# Maxwell velocity slip and the response of gas flow in a wafer-chuck groove

## Statement

A dilute gas sheared along a flat wall at its own temperature slips over that wall. Under the four premises below, the slip velocity is

$$u_s\equiv u_{\rm gas}-u_{\rm wall}=b\,\frac{du}{dn},\qquad b=\frac{2-s}{s}\,\lambda,\qquad \lambda=\frac{\mu}{p}\sqrt{\frac{\pi kT}{2m}}. \tag{1}$$

Here $u$ is the flow velocity along the tangential direction $x$, and $n$ is the distance from the wall, directed into the gas. The gas has pressure $p$, temperature $T$, shear viscosity $\mu$ and molecular mass $m$, and $k$ is Boltzmann's constant. Equation (1) defines the mean free path $\lambda$ and the slip length $b$. The factor containing the accommodation coefficient $s$ is abbreviated $\beta=(2-s)/s$.

- **P1.** The gas is ideal, with number density $N=p/kT$. The flow is steady, and gas and wall share one uniform temperature.
- **P2.** The wall is flat and impermeable. Whatever their velocity, a fraction $s$ of the arriving molecules ($0<s\le 1$) is re-emitted diffusely, with no mean tangential velocity relative to the wall. The rest are reflected specularly.
- **P3.** Collisions relax the velocity distribution to the local Maxwellian with a single time $\tau$ (the BGK model). The distribution is kept to first order in $du/dn$, with $\tau|du/dn|\ll1$ and with $\lambda$ small compared with the width of the flow.
- **P4.** The molecules arriving at the wall carry the distribution of the interior gas, continued to $n=0$ (Maxwell's closure). Both $u_{\rm gas}$ and $du/dn$ are values of the interior profile continued to $n=0$.

In a plane slit of depth $h$ with two like walls at rest, a pressure gradient $G=-dp/dx$ drives $J=KG$ molecules per unit time and unit width. The flow coefficient is the sum of a viscous part and a slip part:

$$K=K_v+K_s,\qquad K_v=\frac{p\,h^3}{12\,\mu kT},\qquad K_s=\frac{\beta h^2}{2}\sqrt{\frac{\pi}{2mkT}}. \tag{2}$$

The enhancement over flow without slip is $E=K/K_v=1+6b/h$, and the share of the flow due to slip is $w=K_s/K=6b/(h+6b)$. If a change of conditions multiplies $K_v$ by $r_v$ and $K_s$ by $r_s$, the new coefficient $K'$ obeys

$$\frac{K'}{K}=(1-w)\,r_v+w\,r_s, \tag{3}$$

where $w$ is the share before the change.

## Question

Hydrogen at $p_0$ = 5 kPa and $T_0$ = 300 K flows along a groove of depth $h_0$ = 50 µm between a chuck and a wafer. The groove is modelled as a plane slit without side walls. The hydrogen is represented by a model gas of molecular mass $m_0$ = 2.016 amu with the assumed, pressure-independent viscosity

$$\mu=\mu_0\left(\frac{T}{T_0}\right)^{\omega}\left(\frac{m}{m_0}\right)^{1/2}. \tag{4}$$

The assumed parameters are $\mu_0$ = 9 × 10⁻⁶ Pa s, $\omega$ = 0.7 and, on both walls, $s_0$ = 0.8. All numbers below belong to this model.

In which direction, and by how much, do $b$, $E$ and $K$ respond to each of the following changes, made one at a time?

1. The pressure is halved.
2. The depth of the groove is halved.
3. The gas and both walls are warmed to $T_1$ = 400 K at the same pressure.
4. The molecular mass is doubled, as by a change of isotope.
5. A molecular film is assumed to halve $s$ on both walls, at the same depth.
6. The same film covers the wafer and leaves the chuck as it was.

**Answer.** The enhancement $E$ rises in every case but change 4, which leaves it unaltered. The flow coefficient $K$ falls in changes 1 to 4 and rises in changes 5 and 6. A change that makes slip more important can therefore reduce the flow.

## Proof of the slip condition

**Distribution in the sheared gas.** Let $\mathbf c$ be the velocity of a molecule relative to the local flow, so that $c_x=v_x-u(n)$. The local Maxwellian is

$$f_M=N\left(\frac{m}{2\pi kT}\right)^{3/2}\exp\left(-\frac{mc^2}{2kT}\right).$$

For plane shear at uniform pressure, the steady kinetic equation of P3 is $c_n\,\partial f/\partial n=(f_M-f)/\tau$, with the derivative taken at fixed molecular velocity $\mathbf v$. To first order, $f$ on the left is replaced by $f_M$, which depends on $n$ through $u(n)$. With $u'=du/dn$,

$$f=f_M\left(1-\frac{\tau m}{kT}\,c_xc_n\,u'\right). \tag{5}$$

Under $f_M$ the components of $\mathbf c$ are independent, each with zero mean and variance $kT/m$. The flux of $x$ momentum in the direction of increasing $n$ is therefore

$$\int mc_xc_n f\,d^3c=-\frac{\tau m^2}{kT}\,N\left(\frac{kT}{m}\right)^2u'=-\tau p\,u'. \tag{6}$$

Newton's law of viscosity writes this flux as $-\mu u'$, so $\mu=\tau p$. For $u'>0$, momentum flows toward the wall at the rate $\mu u'$ per unit area.

**Arriving molecules.** These have $c_n<0$. The correction in (5) is odd in $c_x$ and adds nothing to their number flux,

$$\Gamma=\int_{c_n<0}(-c_n)f\,d^3c=N\sqrt{\frac{kT}{2\pi m}}.$$

In the frame of the wall, an arriving molecule has tangential velocity $u_s+c_x$. By P4 the arriving tangential momentum flux is

$$P_{\rm in}=\int_{c_n<0}(-c_n)\,m\,(u_s+c_x)\,f\,d^3c=m\Gamma u_s+\tfrac12\,\mu u'. \tag{7}$$

The first term is the drift carried by the flux $\Gamma$. The second comes from the correction in (5). Its integrand is even in $c_n$, so the half space supplies half of the magnitude found in (6).

**Balance.** By P2, the specular molecules keep their tangential momentum and the diffuse ones carry none away on average. Hence $P_{\rm out}=(1-s)P_{\rm in}$, and the wall absorbs $sP_{\rm in}$. In steady plane shear, momentum conservation makes the net flux the same at every distance from the wall, so

$$s\left(m\Gamma u_s+\tfrac12\,\mu u'\right)=\mu u',\qquad u_s=\frac{2-s}{s}\,\frac{\mu}{2m\Gamma}\,u'.$$

Since $m\Gamma=p\sqrt{m/(2\pi kT)}$, the length $\mu/(2m\Gamma)$ equals $\lambda$. This proves (1).

## Proof of the flow law

Place the chuck at $y=0$, with slip length $b_1$, and the wafer at $y=h$, with slip length $b_2$. Take the flow to be locally fully developed and free of inertia, with the pressure uniform across the gap. Then $\mu\,d^2u/dy^2=-G$. The pressure gradient is thus proportional to a second derivative of $u$ and does not enter (5) at the order kept in P3.

The normal points along $+y$ at the chuck and along $-y$ at the wafer, so (1) gives

$$u(0)=b_1\left.\frac{du}{dy}\right|_{0},\qquad u(h)=-b_2\left.\frac{du}{dy}\right|_{h}.$$

The solution is

$$u=\frac{G}{2\mu}\left[A\,(y+b_1)-y^2\right],\qquad A=\frac{h\,(h+2b_2)}{h+b_1+b_2}. \tag{8}$$

Integration across the gap gives $J=N\int_0^h u\,dy=K_vEG$, with

$$E=1+\frac{3(b_1+b_2)}{h}-\frac{3(b_1-b_2)^2}{h\,(h+b_1+b_2)}. \tag{9}$$

For $b_1=b_2=b$ this reduces to $E=1+6b/h$. In the product $K_s=6bK_v/h$ the factor $\mu/p$ in $b$ cancels the factor $p/\mu$ in $K_v$, which proves (2). Dividing $K'=r_vK_v+r_sK_s$ by $K$ proves (3).

For like walls, (8) is the parabola of flow without slip, raised everywhere by

$$u_s=\frac{Ghb}{2\mu}=\frac{\beta Gh}{2p}\sqrt{\frac{\pi kT}{2m}}. \tag{10}$$

The share $w$ is therefore also the ratio of the slip velocity to the mean velocity.

## Reference state

Equation (1) gives $\lambda$ = 2.51 µm and, with $\beta$ = 1.5, a slip length $b$ = 3.76 µm. The Knudsen number is $\mathrm{Kn}=\lambda/h$ = 0.0502. It follows that $E$ = 1.45, $K$ = 2.03 × 10¹⁵ Pa⁻¹ s⁻¹ and $w$ = 0.311. Slip carries about a third of the flow.

A gradient $G$ = 1 kPa/m produces a mean velocity of 33.6 mm/s, of which 10.5 mm/s is slip. The expansion parameter of P3 at the wall is then $\tau|du/dn|=Gh/(2p)$ = 5.0 × 10⁻⁶.

## Prediction by reasoning

By (3), $K'/K$ is a weighted mean of $r_v$ and $r_s$ and lies between them. Rounding $w$ to $1/3$ gives the estimate $K'/K\approx(2r_v+r_s)/3$.

**1. Half the pressure.** The viscosity is unchanged, so $\lambda$ and $b$ double and $E$ rises. The parabolic part of the profile keeps its velocity but carries half as many molecules, so $r_v=1/2$. Each wall must still absorb the stress $Gh/2$ from half as many impacts. The slip velocity (10) doubles, the product $Nu_s$ stays the same, and $r_s=1$. The flow should fall to about $2/3$ of its value.

**2. Half the depth.** The slip length does not contain $h$ and is unchanged. The ratio $b/h$ doubles, so $E$ rises as in change 1. The viscous part scales as $h^3$ and the slip part as $h^2$, giving $r_v=1/8$ and $r_s=1/4$. The flow should fall to about $1/6$.

**3. Higher temperature.** By (1) and (4), $b\propto T^{\omega+1/2}$, so $b$ and $E$ rise. The gas becomes both thinner and more viscous, and $r_v=(T_0/T_1)^{1+\omega}$ = 0.613. The slip velocity grows as $T^{1/2}$ while the density falls as $1/T$, so $r_s=(T_0/T_1)^{1/2}$ = 0.866. Both factors are below one, and the flow should fall to about 0.70 of its value.

**4. Twice the mass.** In $\lambda$, the factor $m^{1/2}$ of the viscosity cancels the factor $m^{-1/2}$ of the thermal speed. Thus $b$ and $E$ are unchanged. Both parts of $K$ scale as $m^{-1/2}$, so the flow falls by the factor $1/\sqrt2$, whatever the value of $w$.

**5. Half the accommodation on both walls.** A wall that absorbs a smaller fraction of the arriving momentum needs a larger slip velocity to take up the same stress. The factor $\beta$ rises from 1.5 to 4.0, so $b$ grows by $8/3$. With $r_v=1$ and $r_s=8/3$, the relative gain in flow is $5w/3$, or about $5/9$.

**6. Half the accommodation on the wafer alone.** The walls now differ, so (9) replaces (3). The flow rises, because

$$\frac{\partial E}{\partial b_2}=\frac{3\,(h+2b_1)^2}{h\,(h+b_1+b_2)^2}>0.$$

The term of (9) that is linear in $b_1+b_2$ supplies half the gain of change 5, and the last term subtracts from it. Correspondingly, the velocity maximum at $y=A/2$ moves toward the wafer and the shear rate there falls, so the slip velocity at the wafer grows less than in proportion to $b_2$. The gain should be positive and less than half that of change 5.

## Calculation

Each row follows from evaluating (4), (1) and (9) in the changed state and forming $K'=K_vE$.

| Change | Kn | $b$ (µm) | $E$ | $K'/K$, predicted | $K'/K$, calculated |
|---|---|---|---|---|---|
| None | 0.0502 | 3.76 | 1.45 | 1 | 1 |
| 1. Half pressure | 0.100 | 7.53 | 1.90 | 0.67 | 0.656 |
| 2. Half depth | 0.100 | 3.76 | 1.90 | 0.17 | 0.164 |
| 3. Warmer | 0.0709 | 5.32 | 1.64 | 0.70 | 0.692 |
| 4. Double mass | 0.0502 | 3.76 | 1.45 | 0.71 | 0.707 |
| 5. Film on both walls | 0.0502 | 10.0 | 2.20 | 1.56 | 1.52 |
| 6. Film on wafer | 0.0502 | 3.76 and 10.0 | 1.79 | between 1 and 1.28 | 1.23 |

Every predicted sign is confirmed, and the estimates for changes 1 to 5 lie within 3 percent of the calculated ratios. Changes 1 and 2 reach the same Knudsen number and the same enhancement, yet their flows differ by a factor of 4. The film on the wafer alone yields a fraction 0.45 of the gain from two coated walls.

The plot below shows $K'/K$ against $E$ for like walls when one of $s$, $p$, $T$ and $h$ is varied and the others keep their reference values, with points for changes 1, 2, 3 and 5. The curves cross in the reference state, $E$ = 1.45, and lower accommodation, lower pressure, higher temperature and smaller depth all lead to the right of it. Only the lower accommodation raises the flow, because the other three changes reduce $K_v$ by more than they raise $E$.

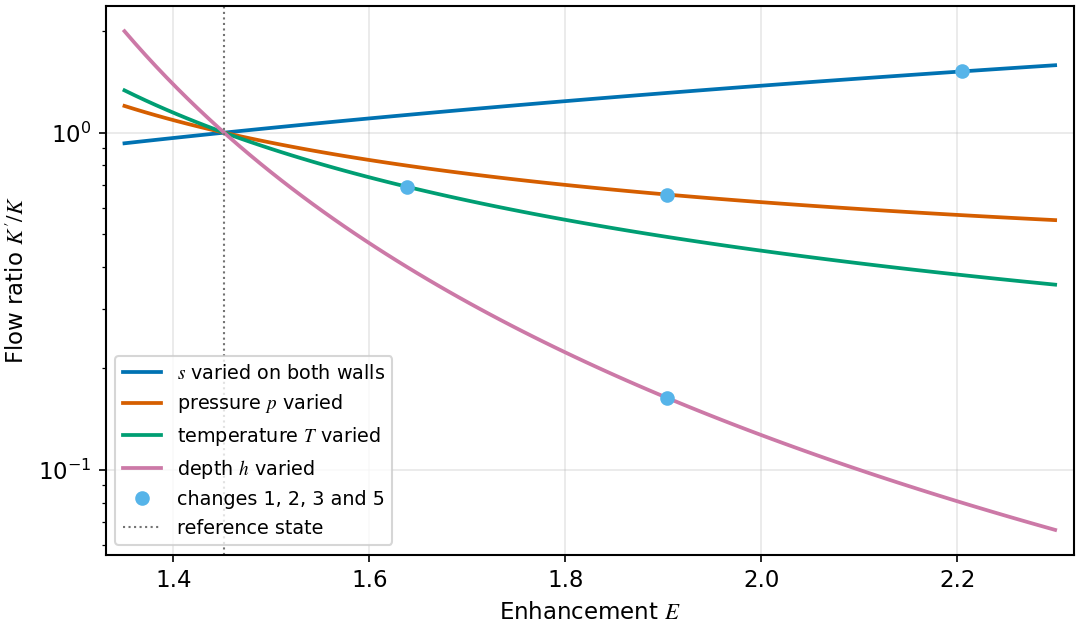

**Small changes.** For like walls, logarithmic differentiation of (2) with (4) gives the relative change of $K$ per relative change of each parameter $X$.

| $X$ | $\partial\ln K/\partial\ln X$ | Reference state |
|---|---|---|
| $p$ | $1-w$ | 0.689 |
| $h$ | $3-w$ | 2.69 |
| $T$ | $-(1+\omega)(1-w)-w/2$ | −1.33 |
| $m$ | $-1/2$ | $-1/2$ |
| $s$ | $-2w/(2-s)$ | −0.519 |

In the reference state, the depth is the parameter to which the flow responds most strongly.

**Compensating changes.** Halving the pressure removes $K_v/2$ from the flow coefficient, and a lower accommodation on both walls can restore it through $K_s$. By (2), $K_s=6\beta\,\mathrm{Kn}\,K_v$, with Kn and $K_v$ taken in the reference state, and this part is independent of pressure. The required values are therefore

$$\beta'=\beta+\frac{1}{12\,\mathrm{Kn}},\qquad s'=\frac{2}{1+\beta'},$$

which give $\beta'$ = 3.16 and $s'$ = 0.481. The model groove with this accommodation coefficient carries, at half the pressure, the same number of molecules per unit pressure gradient as in the reference state.